Coupling-constant decomposition of a GGA: limits, scaling and H₂ atomisation

A generalised gradient approximation (GGA) delivers one number, the exchange-correlation energy. Its dependence on the density parameter separates that number into exchange, correlation potential energy and correlation kinetic energy. This tutorial derives the separation, finds its limits, and applies it to H₂ → 2H, the dissociation step of a hydrogen process plasma.

1. Conventions and dimensions

Atomic units are used: lengths in bohr a₀, energies in hartree Eₕ. The electron density is n, and

r_s = [3/(4πn)]^(1/3), k_F = (3π²n)^(1/3) = c/r_s, c = (9π/4)^(1/3),
s = |∇n|/(2k_F n), ζ = (n↑ − n↓)/n.

The exchange energy per electron of the unpolarised uniform gas is ε_x = −A/r_s with A = 3c/(4π). A GGA is written as

E_xc = ∫ n ε_x F(r_s, ζ, s) d³r.

Here F is the enhancement factor. It is dimensionless, and so are its three arguments, since r_s stands for the electron-sphere radius divided by a₀.

Now multiply the electron repulsion by a coupling constant λ and hold the density fixed. The bohr ħ²/(m e²), with e² in Gaussian form, contains the squared charge in its denominator, so it becomes a₀/λ. Three consequences follow.

• r_s becomes λr_s, because the same radius is measured in the unit a₀/λ.
• s and ζ stay as they are, because neither contains the charge.
• ε_x, which is proportional to the squared charge, gains a factor λ.

The exchange-correlation energy at coupling λ is therefore

E_xc,λ = λ ∫ n ε_x F(λr_s, ζ, s) d³r. (1)

In terms of the scaled density n_γ(r) = γ³n(γr), the same statement reads E_xc,λ[n] = λ²E_xc[n_γ] with γ = 1/λ. Weak coupling is thus equivalent to a compressed density, and strong coupling to a dilated one.

2. The decomposition

Let Ψ_λ be the wavefunction that yields n and minimises the expectation value of T + λV, where T is the kinetic energy and V the electron repulsion. Let T_s be the non-interacting kinetic energy and U the Hartree energy. Then

E_xc,λ = ⟨T + λV⟩_λ − T_s − λU.

Assume that E_xc,λ is differentiable in λ. Because Ψ_λ is a minimiser at fixed density, the derivative acts on the explicit λ alone:

W_λ = dE_xc,λ/dλ = ⟨V⟩_λ − U.

Apply this to (1). Since λF(λr_s) is (1/r_s) times the product rF(r) at r = λr_s,

W_λ = ∫ n ε_x [∂(rF)/∂r] d³r, with r = λr_s and fixed ζ, s. (2)

At λ = 1 the factor ∂(r_s F)/∂r_s gives the full-coupling potential part W₁. The rest of E_xc is kinetic:

T_c = E_xc − W₁ = −∫ n ε_x r_s ∂F/∂r_s d³r. (3)

The factor −ε_x is positive. Hence ∂F/∂r_s ≥ 0 at every point is sufficient for T_c ≥ 0.

Exchange is the part of E_xc,λ linear in λ as λ → 0. For bounded F with a limit at r_s → 0,

E_x = ∫ n ε_x F(0, ζ, s) d³r. (4)

Correlation is the remainder, E_c = E_xc − E_x. Subtracting E_x from W_λ gives the correlation part W_c,λ, and at full coupling E_c = W_c,1 + T_c.

3. Weak and strong coupling

Weak coupling. Suppose F = F_x + r_s f₁ + r_s² f₂ + … at fixed ζ and s, with convergent integrals below. Because ε_x r_s = −A is constant, (1) and (2) give

E_c,λ = −λ²A ∫ n f₁ d³r − λ³A ∫ n r_s f₂ d³r + …
W_c,λ = −2λA ∫ n f₁ d³r − 3λ²A ∫ n r_s f₂ d³r + …

The leading potential part at λ = 1 is twice E_c, so T_c = −E_c at this order. Half of the potential gain is paid back as kinetic energy.

Strong coupling. Suppose F = F_∞ − g r_s^(−p) + … with p > 0 and g independent of r_s. Then

∂(rF)/∂r = F_∞ − (1 − p) g r^(−p) + …

W_λ approaches a plateau. The kinetic part T_c,λ = E_xc,λ − λW_λ scales as λ^(1−p). At p = 1 the first correction to W_λ cancels, and the next term of F decides the approach to the plateau.

4. A model GGA with visible crossovers

To locate crossovers, take F = F_x + F_c with

F_c = C(1 − ζ²) r_s/(r_s + B), B = b + d s².

The assumed model parameters are C = 0.9, b = 8 and d = 8. For ζ = 0, exchange uses

F_x(0, s) = 1 + κ − κ/(1 + μs²/κ),

with assumed κ = 0.8 and μ = 0.22. For ζ = 1, the exact spin scaling of exchange gives F_x(1, s) = 2^(1/3) F_x(0, s/2^(1/3)). The factor 1 − ζ² removes correlation from a single electron, which has no partner to correlate with. No further constraint is imposed on this model.

Density parameter r_s. At ζ = 0 the two factors needed in (2) and (3) are

∂(r_s F_c)/∂r_s = C[1 − B²/(r_s + B)²],
r_s ∂F_c/∂r_s = C r_s B/(r_s + B)² ≥ 0.

The local kinetic fraction, defined as the T_c integrand divided by minus the E_c integrand, is

τ = B/(r_s + B).

• For r_s ≪ B: F_c = C(r_s/B − r_s²/B² + …) and τ = 1 − r_s/B + …
• For r_s ≫ B: F_c = C(1 − B/r_s + …) and τ = B/r_s − …
• At r_s = B: τ = 1/2, and the kinetic factor has its maximum C/4.

The crossover is thus a line in the (r_s, s) plane, r_s = b + d s². A steeper density moves it to larger r_s.

Coupling λ. Put x = λr_s/B. The potential factor is C[1 − 1/(1 + x)²]. It starts as 2Cx and ends at C. These two asymptotes meet at x = 1/2, while half of the plateau is reached at x = √2 − 1 = 0.414. The corrections are −3Cx² at small x and −C/x² at large x. This is the case p = 1 of section 3, with its missing first correction.

Reduced gradient s. For exchange at ζ = 0,

small s: F_x = 1 + μs² − μ²s⁴/κ + …
large s: F_x = 1 + κ − κ²/(μs²) + …

Half of the rise κ is reached at s = √(κ/μ) = 1.91. For correlation at fixed r_s,

small s: F_c = [C r_s/(r_s + b)] [1 − d s²/(r_s + b) + …]
large s: F_c = [C r_s/(d s²)] [1 − (r_s + b)/(d s²) + …]

F_c falls to half its s = 0 value at s = √[(r_s + b)/d]. In the high-density limit this is √(b/d) = 1.

Polarisation ζ. The correlation factor is 1 − ζ² near ζ = 0 and 2δ − δ² near ζ = 1, where δ = 1 − ζ. It passes 1/2 at ζ = 1/√2. For exchange at s = 0, spin scaling gives

F_x = ½[(1 + ζ)^(4/3) + (1 − ζ)^(4/3)].

This starts as 1 + 2ζ²/9 and ends at 2^(1/3), with leading correction −(2/3)2^(1/3)δ. The small-ζ parabola would reach the end value at ζ = 1.08, outside the allowed range, so these two leading forms have no crossing for ζ ≤ 1.

5. Why a density tail is not a strong-coupling region

In a dilute tail r_s grows without bound. That alone suggests r_s ≫ B, but s grows too. For an unpolarised density proportional to exp(−2αr), |∇n|/n = 2α and s = αr_s/c. Therefore

B/r_s = b/r_s + dα²r_s/c².

The second term diverges in the tail, so τ → 1 there. The tail follows the weak-coupling formula although its density vanishes. The ratio has a minimum at r_s = (c/α)√(b/d), with the value 2α√(bd)/c.

This minimum is also the smallest coupling at which any point of the density reaches its local crossover λr_s = B. For the assumed exponent α = 1.2 per bohr it is 10.0. At λ = 1 such a density lies entirely on the weak-coupling side.

The order of limits therefore matters. Raising λ at a fixed point leaves s unchanged and leads to the plateau. Moving outward at fixed λ changes r_s and s together and leads to τ = 1.

6. Densities for H₂ → 2H

For each separated atom take the hydrogen 1s density n = exp(−2r)/π, with ζ = 1 and s = r_s/c.

For the molecule take a model density with ζ = 0: a doubly occupied sum of two 1s functions of exponent α, at an assumed bond length R = 1.4 bohr. With k = αR/2 and elliptic coordinates ξ = (r_a + r_b)/R and η = (r_a − r_b)/R, where r_a and r_b are the distances to the nuclei,

n = 4α³ exp(−2kξ) cosh²(kη)/[π(1 + S)],
S = exp(−αR)[1 + αR + (αR)²/3].

The gradient follows from differentiating the product in ξ and η:

|∇n|/n = 2α√G,
G = [ξ² − 1 + (1 − η²) tanh²(kη)]/(ξ² − η²).

Hence s² = α²G r_s²/c². The volume element, integrated over the azimuth, is 2π(R/2)³(ξ² − η²) dξ dη, with ξ from 1 to ∞ and η from −1 to 1. The density integrates to 2 electrons.

At the bond midpoint ξ = 1 and η = 0, so G = 0 and s = 0. There r_s = 0.992, and the local crossover coupling is b/r_s = 8.07. Far from the molecule G → 1, and the exponential-tail result of section 5 applies.

7. Full-coupling results

The model GGA on these fixed densities gives, in hartree:

Exchange energy of one H atom: −0.306
Exchange energy of H₂: −0.648
Correlation energy E_c of H₂: −0.0482
Correlation potential part W_c,1 of H₂: −0.0918
Correlation kinetic part T_c of H₂: 0.0436

The atoms have neither E_c nor T_c in this model. For H₂ the overall kinetic fraction is T_c/|E_c| = 0.904. It exceeds 1/2, which places the molecule as a whole on the weak-coupling side.

Define a contribution to the atomisation energy as twice the atomic value minus the molecular value. A positive contribution favours the bound molecule. In electronvolts:

Exchange: 0.979
Correlation, total: 1.31
   of which potential: 2.50
   of which kinetic: −1.19
Exchange-correlation, total: 2.29

The correlation contribution is a larger potential gain less a kinetic cost. Correlation between the two electrons in the molecule lowers their repulsion below the Hartree-plus-exchange value at the same density, and the associated kinetic cost offsets part of the gain. The total atomisation energy also contains T_s, Hartree and nuclear terms, which are outside this decomposition.

8. The molecule from weak to strong coupling

Inserting F_c into the expansions of section 3 gives, for the molecule,

weak: W_c,λ = 2λE₂ + 3λ²E₃ + …
E₂ = −AC ∫ n/B d³r, E₃ = AC ∫ n r_s/B² d³r;

strong: W_c,λ = W_∞ + D/λ² + …
W_∞ = −AC ∫ n/r_s d³r, D = AC ∫ n B²/r_s³ d³r.

The values in hartree are E₂ = −0.0533, E₃ = 0.00565, W_∞ = −0.511 and D = 51.2. The leading weak line and the plateau meet at

λ_× = W_∞/(2E₂) = 4.79.

This global crossover lies above the physical coupling λ = 1. The table compares the full integral with the two-term forms, in hartree.

λ = 1/4: full −0.02564, weak form −0.02560
λ = 1: full −0.09183, weak form −0.08970
λ = 4: full −0.2555
λ = 16: full −0.4374
λ = 64: full −0.5014, strong form −0.4981
λ = 256: full −0.5098, strong form −0.5098

The crossover from the leading weak form 2λE₂ to the plateau W_∞ is plotted together with the full integrals of the table, for the fixed model density with R = 1.4 bohr and α = 1.2 per bohr and with C = 0.9, b = 8 and d = 8. The full integral passes smoothly through the region around λ_×: at λ = 4 it has reached only 0.60 of the leading weak value, and it settles on the plateau well beyond the crossover.

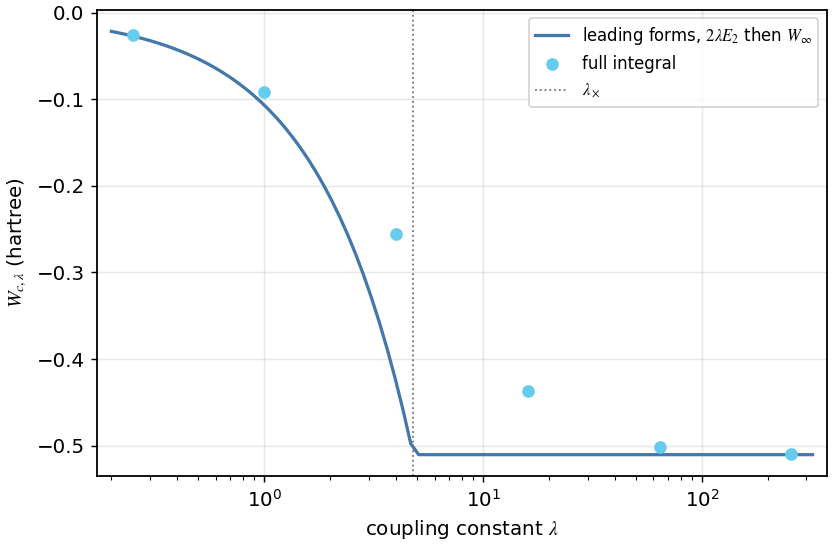

The same constants describe a uniformly compressed or dilated molecule. Since E_c[n_γ] = γ²E_c,λ at λ = 1/γ,

γ → ∞: E_c[n_γ] → E₂ + E₃/γ,
γ → 0: E_c[n_γ] → γW_∞.

Compression brings the correlation energy to a constant, while dilation makes it proportional to γ.

9. Which model parameter controls which regime

E₂ depends on C, b and d through C/B alone. Multiplying all three by the same number leaves the weak-coupling limit unchanged. The plateau W_∞ depends on C alone and changes by that number. Fitting weakly coupled densities at leading order therefore fixes the ratios C/b and C/d, while C itself has to be fixed from beyond the leading order.

At λ = 1 the ratio E_c/E₂ for the model molecule is 0.904. Its distance from 1 measures how much information beyond the leading weak-coupling term enters the H₂ correlation energy.

To decompose another GGA, write its integrand as n ε_x F, evaluate F at r_s → 0 for exchange, and differentiate F with respect to r_s at fixed ζ and s for T_c. The potential part follows as W₁ = E_xc − T_c. All three parts then come from the same density and the same functional, without a separate calculation at other couplings.